# $G(\beta/2)$ as a thermal average of the spectrum at the Fermi level

**1. Signs, units and the zero of energy.** Set $\hbar=k_B=1$ and $\beta=1/T$. The chemical potential is absorbed in the Hamiltonian $H$, so the Fermi level lies at $\omega=0$. Let $d$ annihilate an electron of one spin on one site. In thermal equilibrium, for $0<\tau<\beta$, define $G(\tau)=-\langle d(\tau)d^\dagger(0)\rangle$ with $d(\tau)=e^{\tau H}de^{-\tau H}$. In terms of the eigenstates $|n\rangle$, their energies $E_n$ and the partition function $Q=\sum_n e^{-\beta E_n}$,

$$G(\tau)=-\frac1Q\sum_{m,n}|\langle m|d^\dagger|n\rangle|^2\,e^{-(\beta-\tau)E_n-\tau E_m},$$

$$A(\omega)=\frac1Q\sum_{m,n}|\langle m|d^\dagger|n\rangle|^2\left(e^{-\beta E_n}+e^{-\beta E_m}\right)\delta(\omega-E_m+E_n).\tag{1}$$

The spectral function $A$ is non-negative, and $\{d,d^\dagger\}=1$ gives it unit weight per spin.

**2. Why the midpoint is singled out.** At $\tau=\beta/2$ the initial and final states enter alike:

$$G(\beta/2)=-\frac1Q\sum_{m,n}|\langle m|d^\dagger|n\rangle|^2\,e^{-\beta(E_n+E_m)/2}.\tag{2}$$

The exponential here equals $e^{-\beta E_n}+e^{-\beta E_m}$ divided by $2\cosh[\beta(E_m-E_n)/2]$, and this divisor depends on the transition frequency alone. Comparing (2) with (1) term by term gives

$$\bar A\equiv-\frac{\beta}{\pi}G(\beta/2)=\int_{-\infty}^{\infty}A(\omega)K(\omega)\,d\omega,\qquad K(\omega)=\frac{\beta}{2\pi\cosh(\beta\omega/2)}.\tag{3}$$

For a continuous spectrum the same formula follows by setting $\tau=\beta/2$ in $G(\tau)=-\int A(\omega)\,e^{-\tau\omega}(1+e^{-\beta\omega})^{-1}d\omega$. No particle-hole symmetry has been assumed. Since $K$ is even, the odd part of $A$ drops out. The spectrum in (3) is the one at the temperature $T$, so $\bar A$ can depend on $T$ both through the window $K$ and through $A$.

**3. What the factor $\beta/\pi$ does.** The Fourier integral $\int e^{ikx}\,\mathrm{sech}\,x\,dx=\pi\,\mathrm{sech}(\pi k/2)$, with $x=\beta\omega/2$, gives

$$\int K(\omega)e^{i\omega t}d\omega=\frac1{\cosh \pi Tt}=1-\frac{(\pi Tt)^2}{2}+\frac{5(\pi Tt)^4}{24}-\dots$$

The moments $m_k=\int\omega^kK\,d\omega$ are read off as

$$m_0=1,\qquad m_2=(\pi T)^2,\qquad m_4=5(\pi T)^4,\tag{4}$$

and the odd ones vanish. The factor $\beta/\pi$ thus makes $K$ a probability density, and $\bar A$ an average of $A$. The full width at half maximum is $(4/\beta)\,\mathrm{arcosh}(2)$, or 5.27 $T$. The derivative of the Fermi function, $-f'=\beta/[4\cosh^2(\beta\omega/2)]$, is a different window, with variance $(\pi T)^2/3$; the variance of $K$ is three times as large.

**4. What the expansion in a metal assumes.** Let $A$ be independent of $T$ and have six bounded derivatives on some interval $|\omega|\le\omega_0$. Outside this interval $K\le(\beta/\pi)e^{-\beta\omega_0/2}$, and the spectral weight there is at most one, so that region contributes less than any power of $T$ as $T\to0$. Inside it, Taylor's theorem and (4) give

$$\bar A=A(0)+\frac{(\pi T)^2}{2}A''(0)+\frac{5(\pi T)^4}{24}A''''(0)+O(T^6).\tag{5}$$

The series need not converge. The inequality $K\ge(\beta/2\pi)e^{-\beta|\omega|/2}$ implies $m_{2k}\ge(2/\pi)(2k)!\,(2/\beta)^{2k}$. If the Taylor series of the even part of $A$ has a finite radius of convergence, this factorial growth makes the terms of the continued series (5) unbounded at every $T>0$. The expansion is then asymptotic.

**5. One site, and the quarter in the exponent.** Take a single orbital with repulsion $U>0$ at half filling,

$$H_1=U\left(n_\uparrow-\tfrac12\right)\left(n_\downarrow-\tfrac12\right),\qquad n_\sigma=d_\sigma^\dagger d_\sigma .$$

The empty and doubly occupied states have energy $U/4$, and the two singly occupied states have $-U/4$, so $Q=4\cosh(\beta U/4)$. The operator $d_\uparrow^\dagger$ makes two transitions, from empty to $\uparrow$ and from $\downarrow$ to doubly occupied. Both have $E_n+E_m=0$, so (2) gives $G(\beta/2)=-2/Q$ and

$$\bar A=\frac{\beta}{2\pi\cosh(\beta U/4)}.\tag{6}$$

From (1), the spectrum is $\frac12\delta(\omega-U/2)+\frac12\delta(\omega+U/2)$ at every temperature. Its average over the window is $K(U/2)$, which is (6) again. The gap between the two poles is $E_g=U$, and at low temperature $\bar A\simeq(\beta/\pi)e^{-\beta E_g/4}$. One factor $\frac12$ in the exponent arises because each edge lies at $E_g/2$ from the Fermi level, and the other because the imaginary time is $\beta/2$.

**6. The same exponent for a general gap.** Let a temperature-independent $A$ vanish for $|\omega|<E_g/2$. Suppose that for each $\delta>0$ it has a weight $p_\delta>0$ within a distance $\delta$ of the edges. Because $K$ decreases with $|\omega|$,

$$p_\delta\,\frac{\beta}{2\pi}\,e^{-\beta(E_g/4+\delta/2)}\le\bar A\le\frac{\beta}{2\pi\cosh(\beta E_g/4)}.$$

The single site attains the upper bound. Taking logarithms, then $T\to0$ and then $\delta\to0$, gives

$$\lim_{T\to0}\left[-T\ln|G(\beta/2)|\right]=\frac{E_g}{4}.\tag{7}$$

If the Fermi level is off centre, the same argument gives half the distance to the nearer edge in place of $E_g/4$.

The prefactor depends on the shape of the edge. Suppose $A\simeq a\,(|\omega|-E_g/2)^\alpha$ just outside both edges, with $\alpha>-1$. There $K\simeq(\beta/\pi)e^{-\beta|\omega|/2}$ as $T\to0$, and the integral is a gamma function:

$$\bar A\simeq\frac{4a}{\pi}\,\Gamma(\alpha+1)\,(2/\beta)^\alpha\,e^{-\beta E_g/4}.$$

A square-root edge therefore carries a prefactor $\sqrt T$, whereas an isolated pole carries $1/T$.

**7. Two sites, so that the spectrum moves with temperature.** Couple the orbital to one bath level at zero energy, with a hybridisation $\lambda>0$:

$$H_2=H_1+\lambda\sum_\sigma\left(d_\sigma^\dagger b_\sigma+b_\sigma^\dagger d_\sigma\right).$$

This Anderson model has 16 states and is invariant under the particle-hole transformation $d\to d^\dagger$, $b\to-b^\dagger$. Define

$$u=\frac U4,\qquad r=\sqrt{u^2+\lambda^2},\qquad s=\sqrt{u^2+4\lambda^2},\qquad \kappa=\frac{2\lambda^2-u^2}{rs}.$$

Then $u<r<s$, and $|\kappa|<1$ because $r^2s^2-(2\lambda^2-u^2)^2=9u^2\lambda^2$.

A single electron has energy $-u$ on the impurity and $+u$ on the bath level, and $\lambda$ mixes the two into levels $\pm r$. The lower one is created by $\cos\theta\,d_\sigma^\dagger-\sin\theta\,b_\sigma^\dagger$, with $\cos2\theta=u/r$ and $\sin2\theta=\lambda/r$. Spin and the three-electron mirror states make each of the levels $\pm r$ fourfold degenerate.

With two electrons, the singlet $|S\rangle=(d_\uparrow^\dagger b_\downarrow^\dagger+b_\uparrow^\dagger d_\downarrow^\dagger)|0\rangle/\sqrt2$ at $-u$ couples through $2\lambda$ to the pair state $|P\rangle=(d_\uparrow^\dagger d_\downarrow^\dagger+b_\uparrow^\dagger b_\downarrow^\dagger)|0\rangle/\sqrt2$ at $+u$. The resulting levels are $\pm s$. The ground state is $\cos\varphi\,|S\rangle-\sin\varphi\,|P\rangle$, with $\cos2\varphi=u/s$ and $\sin2\varphi=2\lambda/s$. The spin triplet stays at $-u$. The antisymmetric pair state, the empty state and the full state stay at $+u$. Hence

$$Q=2\cosh\beta s+8\cosh\beta r+6\cosh\beta u .$$

**8. The matrix elements.** Applying $d_\uparrow$ to the ground state gives $(\cos\varphi\,b_\downarrow^\dagger-\sin\varphi\,d_\downarrow^\dagger)|0\rangle/\sqrt2$. Its squared overlap with the one-electron state at $-r$ is $\frac12\sin^2(\theta+\varphi)=(1+\kappa)/4$, and the remainder, $(1-\kappa)/4$, goes to $+r$. For the singlet at $+s$ the two values are exchanged.

Removing an up-spin impurity electron from the triplet leaves one electron on the bath level, with total weight $1+\frac12$. The level $+u$ reaches the one-electron states with the same total weight, but with the electron on the impurity. In the state at $-r$ the bath and impurity probabilities are $\frac12(1-u/r)$ and $\frac12(1+u/r)$, and at $+r$ they are exchanged. Transitions to and from the three-electron states double each weight. Summed over degenerate states and over both directions, the squared matrix elements are as follows, with upper or lower signs taken together.

| Level of even electron number | Level of odd electron number | Summed weight |
|---|---|---|
| $\mp s$ | $\mp r$ | $\frac12(1+\kappa)$ |
| $\mp s$ | $\pm r$ | $\frac12(1-\kappa)$ |
| $\mp u$ | $\mp r$ | $\frac32(1-u/r)$ |
| $\mp u$ | $\pm r$ | $\frac32(1+u/r)$ |

**9. Both sides of the identity in closed form.** The left side of (3) follows by inserting this table in (2):

$$\begin{aligned}\bar A=\frac{\beta}{\pi Q}\Big[&(1+\kappa)\cosh\frac{\beta(s+r)}2+(1-\kappa)\cosh\frac{\beta(s-r)}2\\&+3\Big(1-\frac ur\Big)\cosh\frac{\beta(r+u)}2+3\Big(1+\frac ur\Big)\cosh\frac{\beta(r-u)}2\Big].\end{aligned}\tag{8}$$

For the right side, (1) gives four pairs of poles at $\pm\omega_j$. With $X_s=\cosh\beta s+\cosh\beta r$ and $X_u=\cosh\beta u+\cosh\beta r$, each pole of a pair has the weight $w_j$ listed here.

| $\omega_j$ | $w_j$ |
|---|---|
| $s-r$ | $(1+\kappa)X_s/2Q$ |
| $s+r$ | $(1-\kappa)X_s/2Q$ |
| $r-u$ | $3(1-u/r)X_u/2Q$ |
| $r+u$ | $3(1+u/r)X_u/2Q$ |

The eight weights add to $(2X_s+6X_u)/Q=1$. Their average over the window is $(\beta/\pi)\sum_j w_j/\cosh(\beta\omega_j/2)$. Now $X_s=2\cosh[\beta(s+r)/2]\cosh[\beta(s-r)/2]$, and $X_u$ factorises in the same way with $u$ for $s$. In each term the window cancels one of the two factors and leaves the corresponding term of (8). Thus (3) holds pole pair by pole pair, at every $U$, $\lambda$ and $T$.

**10. A thermal pole inside the gap.** As $T\to0$, $Q\simeq e^{\beta s}$. The poles at $\pm(s-r)$ and $\pm(s+r)$ keep the weights $(1+\kappa)/4$ and $(1-\kappa)/4$, and the others fade. The ground-state gap is $E_g=2(s-r)$, and the leading term of (8) is

$$\bar A\simeq\frac{\beta}{2\pi}(1+\kappa)\,e^{-\beta E_g/4}.\tag{9}$$

At $T>0$ the premise of comment 6 fails. Since $(s+u)^2-4r^2=2u(s-u)>0$, the poles at $\pm(r-u)$ lie inside the gap, where the window is larger than at the edges. Their thermal weight outweighs this advantage: the third term of (8), divided by the first, tends to

$$\frac{3(1-u/r)}{1+\kappa}\,e^{-\beta(s-u)/2}.$$

This ratio vanishes with an activation energy of half the singlet-triplet splitting $s-u$. The limit (7) therefore holds for the two-site model, with the ground-state gap as $E_g$.

**11. From two sites to a metal.** For a finite system, (2) is a ratio of finite sums of exponentials. As $T\to0$ it tends to a nonzero constant or falls exponentially, so $\bar A$ diverges as $1/T$ or vanishes. A finite, nonzero limit requires a continuum, which a lattice can supply while the two sites supply the self-energy.

At $T=0$ the four poles sum to the impurity Green function at complex frequency $z$,

$$G_{\rm imp}(z)=\frac{z\,(z^2-9\lambda^2)}{(z^2-\lambda^2)(z^2-9\lambda^2)-U^2z^2/4}.$$

Dyson's equation, $G_{\rm imp}^{-1}=z-\lambda^2/z-\Sigma$, then gives

$$\Sigma(z)=\frac{U^2}{4}\,\frac{z}{z^2-9\lambda^2},\qquad \frac1Z\equiv1-\Sigma'(0)=1+\left(\frac{U}{6\lambda}\right)^2.\tag{10}$$

Here $Z$ is the quasiparticle weight, and the Hartree shift is absent because of the symmetric form of $H_1$.

Take the half-filled Bethe lattice of infinite coordination, with half bandwidth $D$ and bare density of states $\rho_0(\epsilon)=2\sqrt{D^2-\epsilon^2}/(\pi D^2)$ for $|\epsilon|<D$. With a local self-energy its local Green function is

$$G_{\rm lat}(z)=\frac{2}{D^2}\left(\zeta-\sqrt{\zeta^2-D^2}\right),\qquad \zeta=z-\Sigma(z),\tag{11}$$

on the branch that behaves as $1/\zeta$ at infinity. Dynamical mean-field theory equates the hybridisation function to $(D^2/4)\,G_{\rm lat}$, a condition that the single pole $\lambda^2/z$ cannot meet at all frequencies. Two premises define the model instead. First, the bath level carries the quasiparticle part of that weight, $\lambda^2=ZD^2/4$. Second, $\Sigma$ is held at its zero-temperature form (10). The first premise and (10) give

$$Z=1-\left(\frac{U}{3D}\right)^2,\qquad U<3D.$$

**12. Pinning fixes $A(0)$ and leaves the curvature free.** On the real axis $\zeta$ is real, so $A_{\rm lat}(\omega)=\rho_0(\zeta(\omega))$. The function $\zeta(\omega)$ rises from $-\infty$ to $+\infty$ on each of the three intervals separated by $\pm3\lambda$, which gives a central band and two Hubbard bands. Since $\Sigma(0)=0$,

$$A_{\rm lat}(0)=A_0\equiv\frac{2}{\pi D}$$

for every $U<3D$.

The average can be written as a single sum. The partial-fraction series of the window is $K=(2/\pi)\sum_{n\ge0}(-1)^n\nu_n/(\omega^2+\nu_n^2)$, with $\nu_n=(2n+1)\pi T$. It converges uniformly on the bands, and $\int A\,\nu\,(\omega^2+\nu^2)^{-1}d\omega=-\mathrm{Im}\,G(i\nu)$. Setting $\zeta(i\nu_n)=i\eta_n$ in (11) gives

$$\bar A_{\rm lat}=\frac4\pi\sum_{n=0}^\infty\frac{(-1)^n}{\eta_n+\sqrt{\eta_n^2+D^2}},\qquad \eta_n=\nu_n\left[1+\frac{U^2}{4(\nu_n^2+9\lambda^2)}\right].\tag{12}$$

To compare with (5), put $x=\omega/ZD$. Then $\zeta/D=x+\frac49Z(1-Z)x^3+O(x^5)$, and

$$\frac{A_{\rm lat}(\omega)}{A_0}=1-\frac{x^2}2-\left[\frac18+\frac49Z(1-Z)\right]x^4+O(x^6).$$

The moments (4) turn this into

$$\frac{\bar A_{\rm lat}}{A_0}=1-\frac{y^2}{2}-5\left[\frac18+\frac49Z(1-Z)\right]y^4+O(y^6),\qquad y=\frac{\pi T}{ZD}.\tag{13}$$

The expansion parameter is the standard deviation of the window divided by the renormalised half bandwidth $ZD$. As $U\to3D$ the value $A_{\rm lat}(0)$ stays pinned, while the temperature needed to reach a given small $y$ falls in proportion to $Z$.

**13. The numbers.** Take an assumed model interaction $U/D$ = 2.4. Then $Z$ = 0.360 and $\lambda/D$ = 0.300. The isolated two-site system has $\kappa$ = −0.316 and $E_g/D$ = 0.355, and its thermal poles inside the gap lie at $|\omega|/D$ = 0.0708. The table gives $D\bar A$ for this system in three ways.

| $\beta D$ | Closed form (8) | Window applied to the $T=0$ spectrum | Gap law (9) |
|---|---|---|---|
| 10 | 0.266 | 0.384 | 0.448 |
| 20 | 0.337 | 0.358 | 0.368 |
| 40 | 0.124 | 0.124 | 0.125 |
| 80 | 0.00712 | 0.00712 | 0.00712 |
| 160 | 1.17 × 10⁻⁵ | 1.17 × 10⁻⁵ | 1.17 × 10⁻⁵ |

In the first row, using the ground-state spectrum in (3) overestimates $\bar A$ by 44 percent. In the last row the three expressions agree to better than one part in a million.

On the lattice, the central band ends at $|\omega|/D$ = 0.328, and the Hubbard bands run from 1.27 to 1.94. The next table gives $\bar A_{\rm lat}/A_0$ from the integral (3) over these bands, which equals the sum (12), beside the two truncations of (13).

| $\beta D$ | $y$ | Full average | Through $y^2$ | Through $y^4$ |
|---|---|---|---|---|
| 10 | 0.873 | 0.650674 | 0.619228 | -0.040173 |
| 20 | 0.436 | 0.876975 | 0.904807 | 0.863594 |
| 40 | 0.218 | 0.972603 | 0.976202 | 0.973626 |
| 80 | 0.109 | 0.993871 | 0.994050 | 0.993889 |
| 160 | 0.0545 | 0.998502 | 0.998513 | 0.998503 |

At $\beta D$ = 20 the average lies 12 percent below $A_0$, although $A_{\rm lat}(0)=A_0$ by construction. The whole shortfall comes from the width of the window. The $y^4$ term improves the estimate in the last two rows and worsens it in the first. The square-root edge of the central band gives the Taylor series of $A_{\rm lat}$ a finite radius of convergence, so by comment 4 the continued series (13) is asymptotic.

The full average falls steadily below the pinned value as the window widens, as seen in the plot of $\bar A_{\rm lat}/A_0$ against $y$ at $U/D$ = 2.4 and $Z$ = 0.360. The truncation of (13) through $y^4$ is the closer one at small $y$, but then drops far below the average. The truncation through $y^2$ starts above the average and crosses it between $y$ = 0.436 and 0.873, which is why it does better in the first row of the table.

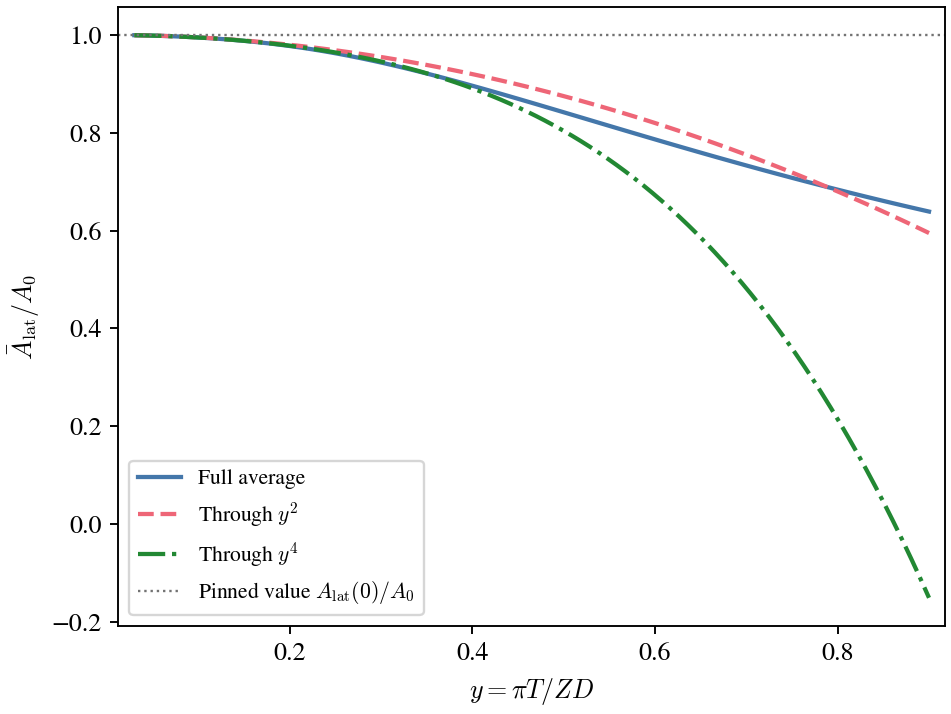

**14. Damping enters the $T^2$ term twice.** Replace the second premise of comment 11 by a retarded self-energy of Fermi-liquid form near the Fermi level,

$$\Sigma(\omega,T)=\left(1-\frac1Z\right)\omega-iC\left(\omega^2+\pi^2T^2\right),\qquad C>0,$$

with corrections of third order in $\omega$ and $T$. For small $\zeta$ in the upper half plane, (11) gives $A=(2/\pi D^2)\left[\mathrm{Re}\sqrt{D^2-\zeta^2}-\mathrm{Im}\,\zeta\right]$. To second order,

$$\frac{A(\omega,T)}{A_0}=1-\frac{\omega^2}{2Z^2D^2}-\frac CD\left(\omega^2+\pi^2T^2\right).$$

The pinning now holds at $T=0$, and $A(0,T)$ falls below $A_0$ by the fraction $C(\pi T)^2/D$. Averaging over the window replaces $\omega^2$ by $(\pi T)^2$:

$$\frac{\bar A}{A_0}=1-\left(\frac{1}{2Z^2}+2CD\right)\left(\frac{\pi T}{D}\right)^2+O(T^3).\tag{14}$$

Half of the term $2CD$ comes from the curvature of the spectrum, and half from the temperature dependence of $A(0,T)$. For the value of $Z$ above and an assumed $CD$ = 1, the bracket in (14) is 5.86. Inserting the pinned value $A_0$ for $A(0)$ in (5) would give 4.86, and the undamped model gives 3.86. With this self-energy, $\bar A=A(0)+(\pi T)^2A''(0)/2$ holds through order $T^2$ provided $A(0)$ is taken at the temperature $T$, and $-\beta G(\beta/2)/\pi$ tends to $2/(\pi D)$ as $T\to0$.